# Born's two-constant model of the diamond lattice

## 1. Premises and conventions

The Cartesian axes lie along the cube edges, and $a$ is the cubic lattice constant. Vectors are columns, $\mathbf 1$ is the unit $3\times3$ matrix, and a star denotes the complex conjugate.

- **P1. Lattice.** The crystal is an infinite diamond lattice of identical atoms of mass $M$, which move classically.
- **P2. Harmonic energy.** The potential energy $V$ is expanded to second order in the displacements $\mathbf u(l)$ of the atoms $l$ from their sites. The force constants are $\Phi_{ij}(l,l')=\partial^2V/\partial u_i(l)\,\partial u_j(l')$.
- **P3. Range.** $\Phi(l,l')$ vanishes for two distinct atoms that are not nearest neighbours.
- **P4. Invariance.** $V$ is unchanged by the operations of the space group and by a uniform translation of all atoms.
- **P5. Elastic constants.** $C_{11}$, $C_{12}$ and $C_{44}$ are defined by long waves. They are the constants of the cubic elastic continuum that has the same density as the lattice and the same acoustic waves in the limit $qa\to0$, where $\mathbf q$ is the wave vector.

For a smooth displacement field $\mathbf u(\mathbf x)$ define the gradient, the strain and the three engineering shears:

$$G_{ij}=\partial_ju_i,\qquad \varepsilon=\tfrac12\left(G+G^{T}\right),\qquad \boldsymbol\gamma=(2\varepsilon_{yz},\,2\varepsilon_{zx},\,2\varepsilon_{xy}).\tag{1}$$

Thus $\gamma_x$ is the shear in the plane normal to $x$, and $\gamma^2=\boldsymbol\gamma\cdot\boldsymbol\gamma$.

## 2. Geometry

The diamond lattice consists of two face-centred cubic sublattices. Sublattice A contains the origin, and sublattice B is shifted from it by $(a/4)(1,1,1)$. The primitive cell has volume $a^3/4$ and holds one atom of each, so the density is

$$\rho=\frac{8M}{a^3}.\tag{2}$$

The four neighbours of an A atom lie at $\mathbf d_n=(a/4)\,\mathbf s_n$, with

$$\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).$$

The neighbours of a B atom lie at $-\mathbf d_n$. Every bond joins an A atom to a B atom, and there are four bonds per primitive cell.

Each $\mathbf s_n$ has components $\pm1$ whose product is $+1$. With the index $n$ suppressed,

$$s_x^2=s_y^2=s_z^2=1,\qquad s_ys_z=s_x,\quad s_zs_x=s_y,\quad s_xs_y=s_z.\tag{3}$$

Adding the four vectors gives zero. By (3) a product of two different components is the third component, so its sum vanishes too:

$$\sum_n s_{n,i}=0,\qquad \sum_n s_{n,i}\,s_{n,j}=4\delta_{ij}.\tag{4}$$

Equations (3) and (4) evaluate the bond sums below.

## 3. The force-constant matrix

Write $K_n=-\Phi(\mathrm A,\mathrm B_n)$ for the bond from an A atom to its neighbour at $\mathbf d_n$.

**Site symmetry.** Permutations of the coordinates, and sign changes of two coordinates, map sublattice A onto itself and permute the $\mathbf d_n$. They therefore map sublattice B onto itself as well. They generate the tetrahedral group $T_d$ of the site. No non-zero vector is invariant under this group, so the force on an undisplaced atom vanishes and $V$ has no term linear in the displacements.

If such an operation, with orthogonal matrix $S$, takes $\mathbf d_m$ to $\mathbf d_n$, then P4 requires

$$K_n=S\,K_m\,S^{T}.\tag{5}$$

**The bond along [111].** The six permutations of $x,y,z$ leave $\mathbf d_1$ fixed. By (5), $K_1$ is unchanged when the same permutation is applied to its rows and its columns. These permutations take any diagonal element into any other, and any off-diagonal element into any other. Two independent constants remain:

$$K_1=\begin{pmatrix}\alpha&\beta&\beta\\ \beta&\alpha&\beta\\ \beta&\beta&\alpha\end{pmatrix}.\tag{6}$$

Both have the dimension of force per length. Equation (6), written for the bond along [111], fixes the sign convention of $\beta$.

**The other bonds.** The diagonal matrix whose entries are the components of $\mathbf s_n$ is, for $n=2,3,4$, a twofold rotation about a cube axis. It takes $\mathbf d_1$ to $\mathbf d_n$. By (5) it multiplies the element $ij$ by $s_{n,i}s_{n,j}$. The diagonal elements stay $\alpha$, and the off-diagonal ones become $\beta s_{n,i}s_{n,j}$:

$$K_n=(\alpha-\beta)\,\mathbf 1+\beta\,\mathbf s_n\mathbf s_n^{T}.\tag{7}$$

Second derivatives commute, so $\Phi(\mathrm B_n,\mathrm A)=\Phi(\mathrm A,\mathrm B_n)^T$. Since $K_n$ is symmetric, the same matrix describes the bond from either end.

**Principal stiffnesses.** Because $\mathbf s_n\cdot\mathbf s_n=3$, the eigenvalues of (7) are

$$\kappa_\parallel=\alpha+2\beta,\qquad \kappa_\perp=\alpha-\beta.\tag{8}$$

The first belongs to relative displacement along the bond. The second belongs to the two directions across it.

**On-site term.** A uniform translation produces no force, so $\sum_{l'}\Phi(l,l')=0$. With (4) and (7), on either sublattice,

$$\Phi(l,l)=\sum_nK_n=4(\alpha-\beta)\,\mathbf 1+4\beta\,\mathbf 1=4\alpha\,\mathbf 1.\tag{9}$$

**Energy as a bond sum.** Let $\boldsymbol\Delta$ be the displacement of the B end of a bond minus that of its A end. For periodic or localised displacements the harmonic energy is

$$V_2=\tfrac12\sum_{\text{bonds}}\boldsymbol\Delta^{T}K_n\,\boldsymbol\Delta.\tag{10}$$

Indeed, expanding (10) gives one cross term $-\mathbf u_A^TK_n\mathbf u_B$ for each bond. It also gives $\tfrac12\mathbf u^T\left(\sum_nK_n\right)\mathbf u$ for each atom, which is the on-site term (9).

## 4. Equations of motion

The force on an atom is minus the gradient of (10). For an A atom at $\mathbf x$ and a B atom at $\mathbf x'$,

$$M\ddot{\mathbf u}_A(\mathbf x)=\sum_nK_n\left[\mathbf u_B(\mathbf x+\mathbf d_n)-\mathbf u_A(\mathbf x)\right],$$

$$M\ddot{\mathbf u}_B(\mathbf x')=\sum_nK_n\left[\mathbf u_A(\mathbf x'-\mathbf d_n)-\mathbf u_B(\mathbf x')\right].$$

Insert plane waves $\mathbf u_{A,B}(\mathbf x)=\mathbf U_{A,B}\,e^{i(\mathbf q\cdot\mathbf x-\omega t)}$, with the phase taken at each atom's own site. Define

$$\mathbf k=\frac{a}{4}\,\mathbf q,\qquad F(\mathbf k)=\sum_nK_n\,e^{i\mathbf k\cdot\mathbf s_n}.\tag{11}$$

With (9) the equations of motion become

$$(4\alpha-M\omega^2)\,\mathbf U_A=F\,\mathbf U_B,\qquad (4\alpha-M\omega^2)\,\mathbf U_B=F^{*}\,\mathbf U_A.\tag{12}$$

At $\mathbf k=0$ the matrix $F$ equals $4\alpha\mathbf 1$, and there are two kinds of solution:

- $\mathbf U_B=\mathbf U_A$ with $\omega=0$. These are the three acoustic modes.
- $\mathbf U_B=-\mathbf U_A$ with $M\omega^2=8\alpha$. These are the three optical modes.

From here on assume $\alpha>0$, so that the optical frequency is real and non-zero.

To eliminate $\mathbf U_B$, multiply the first of (12) by $4\alpha-M\omega^2$ and use the second:

$$(4\alpha-M\omega^2)^2\,\mathbf U_A=FF^{*}\,\mathbf U_A.\tag{13}$$

$F$ is symmetric, so $FF^*=FF^\dagger$ is Hermitian with non-negative eigenvalues. Each eigenvalue $\lambda$ gives two branches, $M\omega^2=4\alpha\mp\sqrt\lambda$. The upper sign gives the acoustic branch.

## 5. The long-wave limit

**Expansion of $F$.** Expanding the exponentials in (11),

$$F=4\alpha\,\mathbf 1+iF_1-\tfrac12F_2+O(k^3),\qquad F_m=\sum_nK_n\,(\mathbf k\cdot\mathbf s_n)^m.\tag{14}$$

The diagonal elements of $K_n$ are $\alpha$. By (3) its $xy$ element is $\beta s_xs_y=\beta s_z$. The sums (4) then give

$$(F_1)_{xx}=\alpha\sum_n\mathbf k\cdot\mathbf s_n=0,\qquad (F_1)_{xy}=\beta\sum_ns_{n,z}\,(\mathbf k\cdot\mathbf s_n)=4\beta k_z.$$

For the second order, (3) gives

$$(\mathbf k\cdot\mathbf s)^2=k^2+2\left(k_yk_z\,s_x+k_zk_x\,s_y+k_xk_y\,s_z\right),$$

and therefore

$$(F_2)_{xx}=4\alpha k^2,\qquad (F_2)_{xy}=8\beta\,k_xk_y.$$

The other elements follow by permuting the axes. In matrix form,

$$F_1=4\beta\,T,\qquad F_2=4\alpha k^2\,\mathbf 1+8\beta\,N,\tag{15}$$

$$T=\begin{pmatrix}0&k_z&k_y\\ k_z&0&k_x\\ k_y&k_x&0\end{pmatrix},\qquad N=\begin{pmatrix}0&k_xk_y&k_xk_z\\ k_xk_y&0&k_yk_z\\ k_xk_z&k_yk_z&0\end{pmatrix}.$$

**The acoustic equation.** $F_1$ and $F_2$ are real, so the terms linear in $k$ cancel in the product $FF^*$:

$$FF^{*}=16\alpha^2\,\mathbf 1-4\alpha F_2+F_1^2+O(k^3).$$

Insert this in (13) and cancel $16\alpha^2$ on both sides:

$$M\omega^2\,(8\alpha-M\omega^2)\,\mathbf U_A=\left[4\alpha F_2-F_1^2+O(k^3)\right]\mathbf U_A.$$

On an acoustic branch $\omega\to0$ as $k\to0$, so the bracket on the left tends to $8\alpha$. Hence $M\omega^2$ is of order $k^2$, and its square is of order $k^4$. Divide by $8\alpha$, keep order $k^2$, and write $\mathbf U$ for the common limit of $\mathbf U_A$ and $\mathbf U_B$:

$$M\omega^2\,\mathbf U=\left[\frac{F_2}{2}-\frac{F_1^2}{8\alpha}\right]\mathbf U=\left[2\alpha k^2\,\mathbf 1+4\beta N-\frac{2\beta^2}{\alpha}\,T^2\right]\mathbf U.\tag{16}$$

Matrix multiplication gives $(T^2)_{xx}=k_y^2+k_z^2$ and $(T^2)_{xy}=k_xk_y$.

Now multiply (16) by $8/a^3$, which turns $M$ into $\rho$ by (2). Replace $k_ik_j$ by $a^2q_iq_j/16$. The two factors combine to $1/(2a)$, and the result is $\rho\omega^2\mathbf U=\Gamma\,\mathbf U$ with

$$\Gamma_{xx}=\frac{\alpha}{a}\,q_x^2+\frac1a\left(\alpha-\frac{\beta^2}{\alpha}\right)\left(q_y^2+q_z^2\right),\qquad \Gamma_{xy}=\frac1a\left(2\beta-\frac{\beta^2}{\alpha}\right)q_xq_y.\tag{17}$$

## 6. The elastic constants

A cubic elastic continuum has the energy density

$$W_{\rm el}=\tfrac12C_{11}\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2\right)+C_{12}\,P+\tfrac12C_{44}\,\gamma^2,\tag{18}$$

where $P=\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}$. Differentiating gives the stresses

$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad \sigma_{xy}=C_{44}\gamma_z,\qquad \sigma_{xz}=C_{44}\gamma_y.$$

Newton's law, $\rho\ddot u_i=\sum_j\partial_j\sigma_{ij}$, then has the $x$ component

$$\rho\ddot u_x=C_{11}\,\partial_x^2u_x+C_{44}\left(\partial_y^2+\partial_z^2\right)u_x+(C_{12}+C_{44})\,\partial_x\left(\partial_yu_y+\partial_zu_z\right).$$

For a plane wave this is the Christoffel equation $\rho\omega^2\mathbf U=\Gamma\,\mathbf U$, with

$$\Gamma_{xx}=C_{11}q_x^2+C_{44}\left(q_y^2+q_z^2\right),\qquad \Gamma_{xy}=(C_{12}+C_{44})\,q_xq_y.\tag{19}$$

By P5 the matrices (17) and (19) agree for every $\mathbf q$. The diagonal element gives $C_{11}$ and $C_{44}$. The off-diagonal element gives $C_{12}+C_{44}=(2\beta-\beta^2/\alpha)/a$. When $C_{44}$ is subtracted, the terms in $\beta^2/\alpha$ cancel:

$$\boxed{\;C_{11}=\frac{\alpha}{a},\qquad C_{12}=\frac{2\beta-\alpha}{a},\qquad C_{44}=\frac1a\left(\alpha-\frac{\beta^2}{\alpha}\right)\;}\tag{20}$$

**Check along [100].** For $\mathbf k=(k,0,0)$ the phase factor in (11) is $\cos k+is_x\sin k$. By (3) and (4), $F$ has the diagonal elements $4\alpha\cos k$ and the elements $F_{yz}=F_{zy}=4i\beta\sin k$. The rest vanish. Then $FF^*$ is diagonal, and (13) gives the longitudinal and transverse acoustic branches for $0\le k\le\pi/2$:

$$M\omega_L^2=4\alpha\,(1-\cos k),\qquad M\omega_T^2=4\alpha-4\sqrt{\alpha^2\cos^2k+\beta^2\sin^2k}.$$

For small $k$ these tend to $2\alpha k^2$ and $2(\alpha-\beta^2/\alpha)k^2$. Conversion with (2) and (11) gives $\rho\omega_L^2=C_{11}q^2$ and $\rho\omega_T^2=C_{44}q^2$, with the constants of (20).

## 7. The internal strain

Define the relative shift of the two sublattices in a long acoustic wave, with both fields evaluated at the same point:

$$\mathbf w(\mathbf x)=\mathbf u_B(\mathbf x)-\mathbf u_A(\mathbf x).$$

Since $M\omega^2$ is of order $k^2$, the second of (12) gives, to first order in $k$,

$$\mathbf U_B-\mathbf U_A=-\frac{i}{4\alpha}\,F_1\mathbf U=-i\,\frac{\beta}{\alpha}\,T\,\mathbf U.$$

The $x$ component of $iT\mathbf U$ is $(a/4)(iq_zU_y+iq_yU_z)$. For a plane wave $iq_j$ acts as $\partial_j$, so this is the amplitude of $(a/4)\gamma_x$. The other two components follow in the same way.

The internal-strain parameter $\zeta$ is defined by $\mathbf w=-\zeta\,(a/4)\,\boldsymbol\gamma$. Hence

$$\boxed{\;\mathbf w=-\zeta\,\frac a4\,\boldsymbol\gamma,\qquad \zeta=\frac{\beta}{\alpha}\;}\tag{21}$$

A shear in the $yz$ plane shifts the sublattices against each other along $x$. The normal strains produce no shift.

**Meaning of $\zeta$.** To first order in the gradients, the relative displacement across bond $n$ is

$$\boldsymbol\Delta_n=\frac a4\,G\,\mathbf s_n+\mathbf w.\tag{22}$$

By (3), $\mathbf s^TG\,\mathbf s=\operatorname{tr}\varepsilon+\mathbf s\cdot\boldsymbol\gamma$. Therefore

$$\mathbf s_n\cdot\boldsymbol\Delta_n=\frac a4\operatorname{tr}\varepsilon+\mathbf s_n\cdot\left(\mathbf w+\frac a4\boldsymbol\gamma\right).\tag{23}$$

The first-order change of bond length is the projection of $\boldsymbol\Delta_n$ on the unit vector $\mathbf s_n/\sqrt3$. With (21) it is

$$\delta r_n=\frac{a}{4\sqrt3}\left[\operatorname{tr}\varepsilon+(1-\zeta)\,\mathbf s_n\cdot\boldsymbol\gamma\right].$$

For $\zeta=0$ every atom follows the macroscopic strain. For $\zeta=1$ the shift keeps all four bond lengths unchanged under the shears $\boldsymbol\gamma$.

**Effect on the constants.** Clamp the sublattices together by setting $\mathbf U_A=\mathbf U_B$ and averaging the two equations (12). To order $k^2$ this gives (16) without the term in $F_1^2$. The comparison with (19) then returns the same $C_{11}$ and $C_{12}$, and the clamped shear constant $C_{44}^{0}=\alpha/a$. The internal shift thus lowers $C_{44}$ by $\zeta^2\alpha/a$.

## 8. Uniform deformation and the role of P5

Apply the bond sum (10), cell by cell, to a uniform gradient $G$ and a uniform shift $\mathbf w$. There are four bonds in the volume $a^3/4$, so by (7) the energy density is

$$W=\frac{2}{a^3}\sum_n\left[(\alpha-\beta)\,|\boldsymbol\Delta_n|^2+\beta\,(\mathbf s_n\cdot\boldsymbol\Delta_n)^2\right].$$

Insert (22) and (23). By (4) the terms linear in $\mathbf s_n$ drop out:

$$\sum_n|\boldsymbol\Delta_n|^2=\frac{a^2}{4}\operatorname{tr}(G^TG)+4w^2,\qquad \sum_n(\mathbf s_n\cdot\boldsymbol\Delta_n)^2=\frac{a^2}{4}(\operatorname{tr}\varepsilon)^2+4\left|\mathbf w+\frac a4\boldsymbol\gamma\right|^2.$$

Collecting terms,

$$W=\frac{\alpha-\beta}{2a}\operatorname{tr}(G^TG)+\frac{\beta}{2a}\left[(\operatorname{tr}\varepsilon)^2+\gamma^2\right]+\frac{4\beta}{a^2}\,\mathbf w\cdot\boldsymbol\gamma+\frac{8\alpha}{a^3}\,w^2.\tag{24}$$

The minimum over $\mathbf w$ lies where $16\alpha\mathbf w/a^3+4\beta\boldsymbol\gamma/a^2=0$. This is (21) again. At the minimum the last two terms of (24) add up to $-\beta^2\gamma^2/(2\alpha a)$.

From (1), $2\operatorname{tr}\varepsilon^2=\operatorname{tr}G^2+\operatorname{tr}(G^TG)$. This can be written as

$$\operatorname{tr}(G^TG)=2\operatorname{tr}\varepsilon^2-(\operatorname{tr}\varepsilon)^2+J,\qquad J=(\operatorname{tr}G)^2-\operatorname{tr}G^2.$$

Use also $\operatorname{tr}\varepsilon^2=\sum_i\varepsilon_{ii}^2+\gamma^2/2$ and $(\operatorname{tr}\varepsilon)^2=\sum_i\varepsilon_{ii}^2+2P$. Apart from the term in $J$, the minimised energy then has these coefficients:

- for $\sum_i\varepsilon_{ii}^2$: $(\alpha-\beta)/(2a)+\beta/(2a)=C_{11}/2$;
- for $P$: $-(\alpha-\beta)/a+\beta/a=C_{12}$;
- for $\gamma^2$: $(\alpha-\beta)/(2a)+\beta/(2a)-\beta^2/(2\alpha a)=C_{44}/2$.

With the constants (20), therefore,

$$W=W_{\rm el}+\frac{\alpha-\beta}{2a}\,J.\tag{25}$$

For any smooth field $J$ is a divergence:

$$J=\sum_{i,j}\partial_i\left(u_i\,\partial_ju_j-u_j\,\partial_ju_i\right).$$

Its integral vanishes for periodic or localised displacements, and it does not enter the wave equation. So the energy (25) confirms (20).

For a uniform deformation $J$ need not vanish. This has two consequences.

1. For a symmetric $G$ one has $J=2P-\gamma^2/2$. Reading the constants directly from $W$ would give $\beta/a$ in place of $C_{12}$, and $C_{44}-(\alpha-\beta)/(2a)$ in place of $C_{44}$.
2. For a rigid rotation through a small angle $\theta$ one has $\varepsilon=0$ and $J=2\theta^2$ to leading order, so $W=(\alpha-\beta)\theta^2/a$. Taken as the whole energy of a finite crystal, the bond sum is not rotationally invariant unless $\kappa_\perp=0$.

For $\alpha\ne\beta$ the long-wave definition P5 is thus a necessary part of the statement (20). For $\alpha=\beta$ the term in $J$ disappears, but (20) then gives $C_{11}-C_{12}=0$ and $C_{44}=0$. The diamond lattice with nearest-neighbour bond stretching alone has no shear stiffness.

## 9. The Born relation

Three elastic constants depend on the two parameters $\alpha/a$ and $\beta/a$. From (20),

$$C_{11}+C_{12}=\frac{2\beta}{a},\qquad C_{11}-C_{44}=\frac{\beta^2}{\alpha a}.$$

Multiply the second equation by $4C_{11}=4\alpha/a$. The result is $4\beta^2/a^2$, which is the square of the first:

$$\boxed{\;4C_{11}\,(C_{11}-C_{44})=(C_{11}+C_{12})^2\;}\tag{26}$$

This is the Born relation. It holds under P1–P5 with $\alpha>0$, and it contains neither $a$ nor $M$.

The converse also holds. Let three constants with $C_{11}>0$ satisfy (26), and choose $\alpha=aC_{11}$ and $\beta=a(C_{11}+C_{12})/2$. Then (20) returns $C_{11}$ and $C_{12}$ by construction, and it returns $C_{44}$ by (26). The relation is therefore necessary and sufficient for a fit of all three constants.

**Form in terms of $\zeta$.** Dividing (20) by $C_{11}$,

$$\frac{C_{12}}{C_{11}}=2\zeta-1,\qquad \frac{C_{44}}{C_{11}}=1-\zeta^2,\qquad Z\equiv\frac{2C_{44}}{C_{11}-C_{12}}=1+\zeta.\tag{27}$$

The last equation, for the anisotropy ratio $Z$, requires $\zeta\neq1$.

**Stable range.** The energy (18) can be written as a sum of squares:

$$W_{\rm el}=\frac{C_{11}+2C_{12}}{6}(\operatorname{tr}\varepsilon)^2+\frac{C_{11}-C_{12}}{6}\sum_{i<j}(\varepsilon_{ii}-\varepsilon_{jj})^2+\frac{C_{44}}{2}\gamma^2.$$

Positive definiteness is equivalent to all three coefficients being positive. In the model the bulk modulus $B_0$ and the two shear stiffnesses are

$$B_0=\frac{C_{11}+2C_{12}}{3}=\frac{\alpha}{3a}(4\zeta-1),\qquad C_{11}-C_{12}=\frac{2\alpha}{a}(1-\zeta),\qquad C_{44}=\frac{\alpha}{a}(1-\zeta^2).$$

The model is thus elastically stable for

$$\tfrac14<\zeta<1,\qquad\text{that is,}\qquad \tfrac54<Z<2.\tag{28}$$

In this range both stiffnesses (8) are positive. The bond sum (10) is then non-negative, and no wave vector has $\omega^2<0$.

**Testing given constants.** Define the Born ratio

$$\mathcal R=\frac{4C_{11}(C_{11}-C_{44})}{(C_{11}+C_{12})^2},\tag{29}$$

which equals 1 in the model. Each of the equations (27) gives its own value of $\zeta$:

$$\zeta_{\rm I}=\frac{C_{11}+C_{12}}{2C_{11}},\qquad \zeta_{\rm II}=\sqrt{1-\frac{C_{44}}{C_{11}}},\qquad \zeta_{\rm III}=Z-1.\tag{30}$$

The positive root is taken because of (28). The three values coincide for a stable model. In general $\mathcal R=(\zeta_{\rm II}/\zeta_{\rm I})^2$.

**Distance from the relation.** Take positive constants with $\mathcal R>1$, and put $r=C_{12}/C_{11}$ and $t=C_{44}/C_{11}$. Equation (26) reads $f=0$, where

$$f(r,t)=4(1-t)-(1+r)^2.$$

For the given constants $f>0$, and $f$ decreases when either ratio increases.

Let each constant change by at most a fraction $\delta<1$ of itself. Each ratio then grows by at most the factor $y=(1+\delta)/(1-\delta)$. Both reach this factor when $C_{11}$ is lowered and the other two constants are raised by the full amount. The smallest $\delta$ that allows (26) therefore solves $f(yr,yt)=0$, or

$$r^2y^2+2py-3=0,\qquad p=r+2t.$$

The positive root gives

$$y=\frac{3}{p+\sqrt{p^2+3r^2}},\qquad \delta=\frac{y-1}{y+1}.\tag{31}$$

## 10. Numerical illustration: diamond

The compiled values for diamond at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. They are taken as the constants of P5. They satisfy all three stability conditions.

The two sides of (26) are

- $4C_{11}(C_{11}-C_{44})$ = 2.16 × 10⁶ GPa²,
- $(C_{11}+C_{12})^2$ = 1.45 × 10⁶ GPa².

The Born ratio is $\mathcal R$ = 1.49, where the model requires 1. No pair $\alpha,\beta$ reproduces all three constants.

Two data fix $\alpha/a$ and $\beta/a$, and (20) then gives the remaining one. The three values in (30) correspond to three fits:

- Fit I matches $C_{11}$ and $C_{12}$, with $\alpha/a=C_{11}$.
- Fit II matches $C_{11}$ and $C_{44}$, with $\alpha/a=C_{11}$.
- Fit III matches $C_{11}-C_{12}$ and $C_{44}$, with $\alpha/a=(C_{11}-C_{12})/[2(1-\zeta)]$.

In each fit $\beta/a=\zeta\,\alpha/a$. The values of $\zeta$ in the table are parameters of the fitted models.

| | $\zeta$ | $\beta/a$ (GPa) | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | $B_0$ (GPa) |
|---|---|---|---|---|---|---|
| From the compiled values | – | – | 1079 | 124 | 578 | 442 |
| Fit I | 0.557 | 602 | 1079 | 124 | 744 | 442 |
| Fit II | 0.681 | 735 | 1079 | 391 | 578 | 621 |
| Fit III | 0.210 | 127 | 605 | -350 | 578 | -32 |

Fits I and II lie in the stable range (28). Fit I overestimates $C_{44}$ by 29 %. Fit II gives a $C_{12}$ that is 3.2 times the compiled value.

The plot below shows the model's $C_{12}$, $C_{44}$ and $B_0$, each divided by $C_{11}$, as functions of $\zeta$, with the two compiled ratios of diamond as horizontal lines. The model meets the compiled $C_{12}/C_{11}$ at $\zeta_{\rm I}$ = 0.557 and the compiled $C_{44}/C_{11}$ at $\zeta_{\rm II}$ = 0.681, whereas a fit of all three constants would need both crossings at the same $\zeta$. The stable range (28) lies between the zero of $B_0$ at $\zeta=1/4$ and the zero of $C_{44}$ at $\zeta=1$.

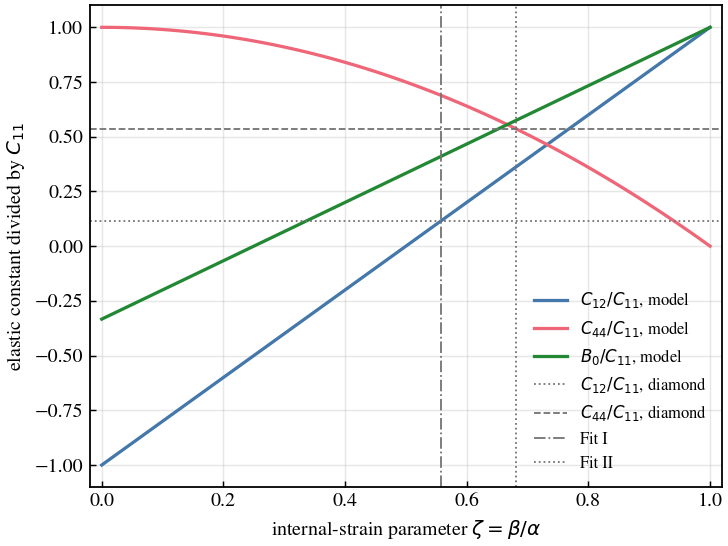

The compiled constants give $Z$ = 1.21, which is below the bound $5/4$ of (28). Fit III accordingly has a negative bulk modulus. No stable Born model reproduces both shear stiffnesses of diamond.

With $r$ = 0.115 and $t$ = 0.536, equation (31) gives $y$ = 1.26 and $\delta$ = 11 %. Every choice of $\alpha$ and $\beta$ misses at least one of the three compiled constants by this fraction or more. The premises P1–P5 therefore cannot all hold for diamond at 300 K.